Dear colleague,

Here is the derivation of the bands of the three-band Emery model without interactions, from the Hamiltonian to the Fermi surface and the effective hopping. At the end I carry it over to a copper–oxygen chain and put in numbers, so that you can see the size of each quantity.

## Premises and conventions

1. **Lattice.** Copper sites $\mathbf R$ form a square lattice of $N$ cells with periodic boundaries. I measure lengths in units of the Cu–Cu distance $a$, so wave vectors are pure numbers and the zone is $-\pi<k_x,k_y\le\pi$. Each cell holds a copper $d_{x^2-y^2}$ orbital at $\mathbf R$, an oxygen $p_x$ orbital at $\mathbf R+\hat x/2$ and an oxygen $p_y$ orbital at $\mathbf R+\hat y/2$. The orbitals are real and orthonormal, and those of one kind have the same orientation in every cell.

2. **Holes.** The vacuum has all three orbitals filled with electrons, and the operators $d^\dagger$ and $p^\dagger$ create holes. All energies are hole energies unless I say otherwise. The site energies are $\varepsilon_d$ and $\varepsilon_p$, and I write
$$\Delta=\varepsilon_p-\varepsilon_d,\qquad \bar\varepsilon=\tfrac12(\varepsilon_d+\varepsilon_p).$$
The charge-transfer energy $\Delta$ may have either sign until I restrict it.

3. **Hopping.** A hole hops between a copper orbital and its four oxygen neighbours with an amplitude of magnitude $t\equiv t_{pd}>0$, and the hopping respects the mirror symmetries of the lattice. The oxygen–oxygen amplitude $t_{pp}$ and all other amplitudes are zero.

4. **No interactions.** All Coulomb terms between holes are zero and the lattice is rigid. The two spin directions are then independent and degenerate, and I suppress the spin index.

5. **State.** The temperature is zero, and $N\to\infty$ wherever I count states.

The results for the plane hold under these five premises.

## The Hamiltonian in momentum space

The mirror symmetries fix the relative signs of the four bonds. The reflection $x\to-x$ through a copper site leaves its $d$ orbital unchanged and turns the $p_x$ orbital on the right into minus the $p_x$ orbital on the left. Opposite bonds therefore have opposite signs, and the same holds along $y$. The reflection $x\leftrightarrow y$ reverses the sign of the $d$ orbital and turns the $p_x$ orbital on the right into the $p_y$ orbital above. These two bonds also have opposite signs. The remaining overall sign is a convention, since it changes when all $d$ orbitals are multiplied by $-1$. I choose

$$H=\varepsilon_d\sum_{\mathbf R}d^\dagger_{\mathbf R}d_{\mathbf R}+\varepsilon_p\sum_{j}p^\dagger_jp_j+t\sum_{\mathbf R}\left(d^\dagger_{\mathbf R}P_{\mathbf R}+\text{h.c.}\right),\tag{1}$$

where $j$ runs over all oxygen orbitals and

$$P_{\mathbf R}=p_{x,\mathbf R+\hat x/2}-p_{x,\mathbf R-\hat x/2}-p_{y,\mathbf R+\hat y/2}+p_{y,\mathbf R-\hat y/2}.$$

I transform each orbital with the phase of its own position $\mathbf r$:

$$d_{\mathbf R}=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf R}d_{\mathbf k},\qquad p_{\nu,\mathbf r}=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}p_{\nu\mathbf k},\qquad \nu=x,y.$$

A pair of opposite bonds then gives the factor $e^{ik_\nu/2}-e^{-ik_\nu/2}=2is_\nu$, with $s_\nu=\sin(k_\nu/2)$. The sum over $\mathbf R$ sets the wave vectors of the two operators equal. Hence $H=\sum_{\mathbf k}\psi^\dagger_{\mathbf k}h(\mathbf k)\psi_{\mathbf k}$, where $\psi_{\mathbf k}$ is the column $(d_{\mathbf k},p_{x\mathbf k},p_{y\mathbf k})$ and

$$h(\mathbf k)=\begin{pmatrix}\varepsilon_d&2its_x&-2its_y\\-2its_x&\varepsilon_p&0\\2its_y&0&\varepsilon_p\end{pmatrix}.\tag{2}$$

## The three bands

Because $t_{pp}=0$, the oxygen block of (2) is $\varepsilon_p$ times the unit matrix, and it keeps that form under any unitary mixing of the two oxygen orbitals. I use this freedom to collect the whole coupling to copper in one combination. With $s=\sqrt{s_x^2+s_y^2}$ and $\mathbf k\ne0$, define

$$b_{\mathbf k}=\frac{i\,(s_xp_{x\mathbf k}-s_yp_{y\mathbf k})}{s},\qquad c_{\mathbf k}=\frac{i\,(s_yp_{x\mathbf k}+s_xp_{y\mathbf k})}{s}.$$

The two coefficient vectors are orthonormal, so $b$ and $c$ are independent fermion operators. The hopping term becomes $2ts\,(d^\dagger b+b^\dagger d)$, and in the basis $(d,b,c)$ the matrix is

$$h'(\mathbf k)=\begin{pmatrix}\varepsilon_d&2ts&0\\2ts&\varepsilon_p&0\\0&0&\varepsilon_p\end{pmatrix}.$$

The state $c$ is decoupled, because its two amplitudes for hopping onto copper cancel. It forms a flat band with no copper weight. The remaining block has the secular equation

$$(E-\varepsilon_d)(E-\varepsilon_p)=4t^2s^2.\tag{3}$$

The left side equals $(E-\bar\varepsilon)^2-\Delta^2/4$, so the three bands are

$$\boxed{E_\pm(\mathbf k)=\frac{\varepsilon_d+\varepsilon_p}{2}\pm\sqrt{\frac{\Delta^2}{4}+4t_{pd}^2\left[\sin^2\frac{k_x}{2}+\sin^2\frac{k_y}{2}\right]},\qquad E_0=\varepsilon_p.}\tag{4}$$

I call the square root $W(\mathbf k)$, so that $E_\pm=\bar\varepsilon\pm W$. At $\mathbf k=0$ the matrix (2) is already diagonal, with eigenvalues $\varepsilon_d,\varepsilon_p,\varepsilon_p$, and (4) holds there too.

The second row of the block shows that the eigenvector of $E_-$ has $d$ and $b$ components in the ratio $-(W+\Delta/2):2ts$. Since $4t^2s^2=(W+\Delta/2)(W-\Delta/2)$, the copper weight of the lower band is

$$w_d=\frac{(W+\Delta/2)^2}{(W+\Delta/2)^2+4t^2s^2}=\frac12+\frac{\Delta}{4W}.\tag{5}$$

If you prefer electron energies, reverse the sign of (4). Creating a hole of wave vector $\mathbf k$ removes an electron of wave vector $-\mathbf k$, and the bands are even in $\mathbf k$. The lowest hole band is thus the highest electron band.

## The Fermi surface at one hole per cell

For $\mathbf k\neq0$ we have $W>|\Delta|/2$. It follows that $E_-$ lies below both site energies and $E_+$ above both, so $E_-<E_0<E_+$ for either sign of $\Delta$. The lower band has room for two holes per cell, one of each spin. One hole per cell therefore fills half of it and leaves the other two bands without holes.

To find which half is filled, I use $\sin^2(k/2)=(1-\cos k)/2$ and write

$$s^2=1-\gamma,\qquad \gamma(\mathbf k)=\tfrac12(\cos k_x+\cos k_y),$$

$$W^2=W_F^2-4t^2\gamma,\qquad W_F=\sqrt{\Delta^2/4+4t^2}.\tag{6}$$

So $E_-=\bar\varepsilon-W$ is a strictly increasing function of $\gamma$. Its contours are the contours of $\gamma$, which contain neither $\Delta$ nor $t$, and the holes fill the states in order of increasing $\gamma$.

Now shift the wave vector by $\mathbf Q=(\pi,\pi)$. Both cosines change sign, so

$$\gamma(\mathbf k+\mathbf Q)=-\gamma(\mathbf k).\tag{7}$$

The shift, taken modulo a reciprocal lattice vector, preserves area and maps the region $\gamma<0$ onto the region $\gamma>0$. The line $\gamma=0$ has no area, so each region is half of the zone. The holes occupy $\gamma<0$, and the chemical potential is

$$\mu=\bar\varepsilon-W_F.\tag{8}$$

The shape of the boundary follows from the factorisation

$$\gamma=\cos\frac{k_x+k_y}{2}\,\cos\frac{k_x-k_y}{2}.\tag{9}$$

Within the zone this vanishes on the lines $k_x\pm k_y=\pm\pi$, that is, on

$$\boxed{|k_x|+|k_y|=\pi\qquad\text{for any }\Delta.}\tag{10}$$

This is a square with corners at $(\pm\pi,0)$ and $(0,\pm\pi)$. The holes lie outside it, around $(\pi,\pi)$, and the electrons of the same band lie inside it. By (7), the single vector $\mathbf Q$ maps the whole Fermi surface onto itself and exchanges occupied and empty states. That is what I mean by perfect nesting.

The energy measured from the chemical potential is

$$\xi(\mathbf k)=E_--\mu=W_F-W=\frac{4t^2\gamma}{W_F+W},\tag{11}$$

where the last step uses (6). It has the sign of $\gamma$, but its denominator changes under the shift. Indeed,

$$\xi(\mathbf k)+\xi(\mathbf k+\mathbf Q)=2W_F-\sqrt{W_F^2-4t^2\gamma}-\sqrt{W_F^2+4t^2\gamma},$$

which is positive for $\gamma\ne0$ because the square root is strictly concave. You should therefore distinguish the nesting of the Fermi surface, which is perfect, from a mirror symmetry of the band about $\mu$, which is absent at finite $\Delta$.

Expanding (11) to first order in $\gamma$ gives

$$\xi=2t_F(\cos k_x+\cos k_y)+O(\gamma^2),\qquad t_F=\frac{t^2}{2W_F}=\frac{t^2}{\sqrt{\Delta^2+16t^2}}.\tag{12}$$

Near the Fermi surface the band thus has the nearest-neighbour form, with the amplitude $t_F$. Changing $\Delta$ changes this energy scale and the copper weight (5), while the square (10) stays in place.

## The van Hove points

Differentiating (4) gives

$$\frac{\partial E_-}{\partial k_\nu}=-\frac{t^2\sin k_\nu}{W}.\tag{13}$$

The gradient vanishes at $(\pi,0)$ and $(0,\pi)$, which are the corners of the Fermi square. Put $\mathbf k=(\pi+q_x,q_y)$. Then $\cos k_x+\cos k_y=(q_x^2-q_y^2)/2+O(q^4)$, and (12) becomes

$$\xi=t_F\,(q_x^2-q_y^2)+O(q^4).$$

This is a saddle point at the Fermi energy. The point $(0,\pi)$ is the same with the axes exchanged. The Fermi surface therefore passes through the van Hove points for any $\Delta$.

To see what the saddles do to the density of states, I first find the distribution $g(\gamma)$ of $\gamma$ over the zone. By (9), $\gamma=\cos u\cos v$ with $k_x=u+v$ and $k_y=u-v$. This linear map covers the zone evenly when $u$ and $v$ each run over a full period, so I may treat them as independent, uniformly distributed angles. The cosine $x$ of such an angle has the density $1/(\pi\sqrt{1-x^2})$, and the product of two such cosines has the density

$$g(\gamma)=\frac{2}{\pi^2}\int_{|\gamma|}^1\frac{dx}{\sqrt{(1-x^2)(x^2-\gamma^2)}}=\frac{2}{\pi^2}K(1-\gamma^2).$$

The last step is the substitution $x^2=1-m\sin^2\theta$ with $m=1-\gamma^2$, and $K(m)=\int_0^{\pi/2}d\theta/\sqrt{1-m\sin^2\theta}$ is the complete elliptic integral of the first kind.

Equation (3) gives $\gamma$ as a function of energy:

$$\gamma(E)=1-\frac{(E-\varepsilon_d)(E-\varepsilon_p)}{4t^2},\qquad \frac{d\gamma}{dE}=\frac{\bar\varepsilon-E}{2t^2}.$$

Inside the lower band the density of states per cell and per spin is $g\,d\gamma/dE$, or

$$\rho(E)=\frac{\bar\varepsilon-E}{\pi^2t^2}\,K\!\left(1-\gamma(E)^2\right).\tag{14}$$

As $E\to\mu$, we have $\bar\varepsilon-E\to W_F$ and $\gamma\simeq\xi/(4t_F)$. The limiting form $K(1-\gamma^2)\simeq\ln(4/|\gamma|)$ for $\gamma\to0$ then yields

$$\rho\simeq\frac{1}{2\pi^2t_F}\ln\frac{16\,t_F}{|\xi|}.$$

The density of states diverges logarithmically at the chemical potential. No value of $\Delta$ opens a gap there, so a charge-transfer insulator at this filling requires giving up at least one of my premises.

## The effective hopping

From here on I take $\Delta>0$. Let $f^\dagger_{\mathbf k}$ create a hole in the lower band, and define Wannier operators by $f^\dagger_{\mathbf R}=N^{-1/2}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}f^\dagger_{\mathbf k}$. The lower band is then a one-band hopping model:

$$\sum_{\mathbf k}E_-f^\dagger_{\mathbf k}f_{\mathbf k}=\sum_{\mathbf R,\mathbf R'}t_{\mathbf R-\mathbf R'}f^\dagger_{\mathbf R}f_{\mathbf R'},\qquad t_{\mathbf R}=\left\langle E_-(\mathbf k)\,e^{i\mathbf k\cdot\mathbf R}\right\rangle,$$

where the brackets denote the average over the zone. Labelling the amplitudes by the components of $\mathbf R$, and using the symmetry of the square, I have

$$E_-=t_{00}+2t_{10}(\cos k_x+\cos k_y)+4t_{11}\cos k_x\cos k_y+2t_{20}(\cos2k_x+\cos2k_y)+\dots$$

With this sign convention, a positive $t_{10}$ gives the electron band the term $-2t_{10}(\cos k_x+\cos k_y)$.

An integration by parts in $k_x$, with (13), turns the nearest-neighbour amplitude into

$$t_{10}=\langle E_-\cos k_x\rangle=t^2\left\langle\frac{\sin^2k_x}{W}\right\rangle.\tag{15}$$

The average of $\sin^2k_x$ is $1/2$, and $2W$ ranges from $\Delta$ to $\sqrt{\Delta^2+32t^2}$. Therefore

$$\frac{t^2}{\sqrt{\Delta^2+32t^2}}<t_{10}<\frac{t^2}{\Delta}.$$

The ratio of the two bounds tends to one as $\Delta/t\to\infty$, which proves

$$\boxed{t_{10}\simeq\frac{t_{pd}^2}{\Delta}\qquad(\Delta\gg t_{pd}).}\tag{16}$$

By (12), $t_F$ has the same limit. By (5), the copper weight tends to one, so the band becomes a band of copper holes. The upper bound also tells you that $t^2/\Delta$ overestimates $t_{10}$ at every finite positive $\Delta$.

The corrections follow from the binomial series of $W=(\Delta/2)\sqrt{1+16t^2s^2/\Delta^2}$. Since $s^2\le2$, it converges over the whole zone when $\Delta^2>32t^2$, and it gives

$$E_-=\varepsilon_d-\frac{4t^2s^2}{\Delta}+\frac{16t^4s^4}{\Delta^3}+O\!\left(\frac{t^6}{\Delta^5}\right).$$

I insert $4s^2=4-2(\cos k_x+\cos k_y)$ and its square,

$$16s^4=20-16(\cos k_x+\cos k_y)+8\cos k_x\cos k_y+2(\cos2k_x+\cos2k_y).$$

Comparing coefficients gives, up to terms of order $t^6/\Delta^5$,

$$t_{10}=\frac{t^2}{\Delta}-\frac{8t^4}{\Delta^3},\qquad t_{11}=\frac{2t^4}{\Delta^3},\qquad t_{20}=\frac{t^4}{\Delta^3}.\tag{17}$$

Longer-range hopping thus appears even with $t_{pp}=0$, and it is consistent with the square Fermi surface. On the square, $\cos k_y=-\cos k_x$, and the $t_{11}$ and $t_{20}$ terms add up to $(8t_{20}-4t_{11})\cos^2k_x-4t_{20}$. With $t_{11}=2t_{20}$ this is a constant, which shifts the chemical potential and leaves the contour unchanged.

## The chain

I now replace the lattice of the first premise by a single row of corner-sharing CuO₄ plaquettes along $x$, and keep the other premises. Each cell holds one copper, one bridging oxygen and two side oxygens, so its composition is CuO₃. Each side oxygen is bonded to a single copper. I assume the same $\varepsilon_p$ and the same $t$ for bridging and side oxygens.

Call the upper and lower side orbitals $p_u$ and $p_l$, and give them the Fourier phase of their copper. The operator $P_{\mathbf R}$ in (1) then transforms into

$$P_k=2i\sin(k/2)\,p_{xk}-p_{uk}+p_{lk}.$$

The squared norm of its coefficient vector is

$$\lambda^2=4\sin^2(k/2)+2=4-2\cos k.$$

The oxygen block is again a multiple of the unit matrix, so the earlier argument applies. The combination $b_k=P_k/\lambda$ couples to copper with the amplitude $t\lambda$, and the two combinations orthogonal to it form two flat bands at $\varepsilon_p$. Replacing $4s^2$ by $\lambda^2$ in (3) gives the other two bands:

$$E_\pm(k)=\bar\varepsilon\pm W(k),\qquad W(k)=\sqrt{\Delta^2/4+t^2(4-2\cos k)}.\tag{18}$$

These are the planar bands (4) along the line $k_y=\pi/2$. The weight (5) and the slope (13) therefore carry over with this $W$.

The lower band falls monotonically from $k=0$ to $k=\pi$. One hole per cell fills half of the zone, namely $\pi/2<|k|\le\pi$, so the Fermi points are $\pm k_F$ with $k_F=\pi/2$ for any $\Delta$. They are connected by the nesting vector $2k_F=\pi$. Since $W(\pi/2)=W_F$, the chemical potential is again (8).

Restoring the length $a$, I obtain from (13) the Fermi speed and the density of states per cell and per spin, to which both Fermi points contribute:

$$v_F=\frac{2t_Fa}{\hbar},\qquad \rho(\mu)=\frac{1}{\pi\,|dE_-/dk|_{k_F}}=\frac{1}{2\pi t_F}.\tag{19}$$

Unlike the plane, the chain has a finite density of states at $\mu$. Its van Hove points, $k=0$ and $k=\pi$, are the edges of the band. The width of the band and the number of holes per cell on copper, with both spins counted, are

$$B=W(\pi)-W(0),\qquad n_d=\frac2\pi\int_{\pi/2}^{\pi}w_d\,dk.\tag{20}$$

The hopping amplitude between Wannier orbitals $n$ cells apart is

$$t_n=\frac1\pi\int_0^\pi E_-(k)\cos nk\,dk.\tag{21}$$

The integration by parts in (15) applies to $t_1$. With the extreme values $W(0)$ and $W(\pi)$ it gives

$$\frac{t^2}{\sqrt{\Delta^2+24t^2}}<t_1<\frac{t^2}{\sqrt{\Delta^2+8t^2}},\tag{22}$$

so $t_1$ also approaches $t^2/\Delta$ for large $\Delta$. Since $\lambda^2\le6$, the binomial series converges over the whole chain zone when $\Delta^2>24t^2$, and it diverges at $k=\pi$ when $\Delta^2<24t^2$.

## A numerical illustration

I take this chain as a model analogue for Sr₂CuO₃, with the assumed parameters $t_{pd}$ = 1 eV, $\Delta$ = 3 eV and $a$ = 0.4 nm. The numbers that follow belong to the model and are no statement about the compound. With the zero of energy at $\varepsilon_d$, the two flat bands lie at 3 eV, and (18) and (5) give:

| $k$ | $E_-$ (eV) | $E_+$ (eV) | Copper weight of $E_-$ |
|---|---|---|---|
| $0$ | -0.562 | 3.562 | 0.864 |
| $\pi/2$ | -1.000 | 4.000 | 0.800 |
| $\pi$ | -1.372 | 4.372 | 0.761 |

The middle row is the Fermi point, so $\mu$ = -1.000 eV. The lower band has the width $B$ = 0.811 eV. It extends 0.372 eV below $\mu$ and 0.438 eV above it, which shows the asymmetry derived from (11). Its top is separated from the flat bands by 3.56 eV, but that gap lies entirely above $\mu$, and the model chain is a metal.

Equation (12) gives $t_F$ = 0.200 eV. From (19), the Fermi speed is 2.43 × 10⁵ m/s and the density of states at $\mu$ is 0.796 per eV, cell and spin. From (20), the hole in each cell has the weight $n_d$ = 0.774 on copper and 0.226 on the three oxygens together.

The integrals (21) give $t_1$ = 0.202 eV and $t_2$ = 8.27 meV. The first lies between the bounds (22), which are 0.174 eV and 0.243 eV. The limiting formula $t_{pd}^2/\Delta$ gives 0.333 eV, which is 65 percent too large. Here $\Delta^2/t^2$ = 9.0 is below 24, so adding further terms of the binomial series cannot recover the band across the zone. For these parameters you should take the dispersion from (18), and the nearest-neighbour hopping from (21) or from $t_F$, which differs from $t_1$ by 0.99 percent.

The amplitude $t_F$ nearly coincides with $t_1$ over the whole range of the figure, where I vary $\Delta$ for the chain and hold $t_{pd}$ = 1 eV fixed. The limiting formula $t_{pd}^2/\Delta$ joins them only for $\Delta\gg t_{pd}$, where the two bounds (22) close in. At small $\Delta$ it keeps growing, while $t_1$ levels off between the bounds.

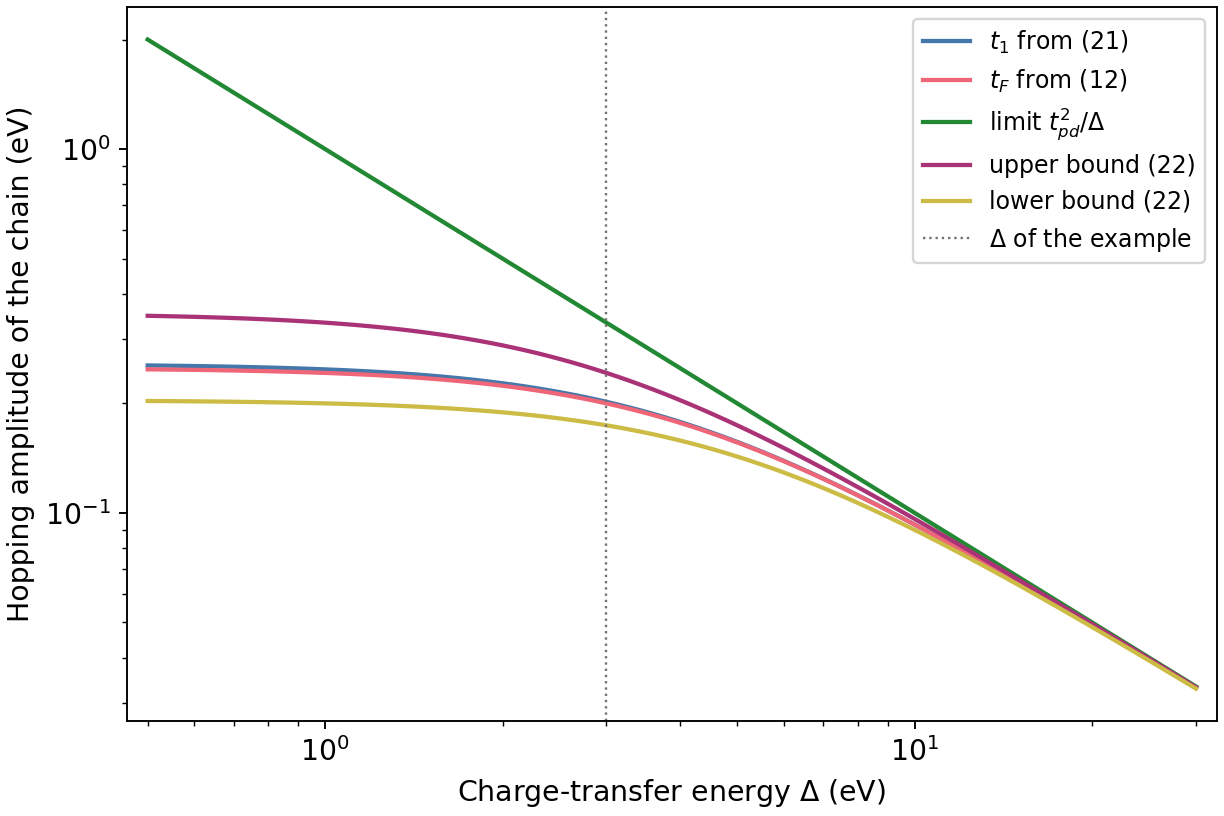

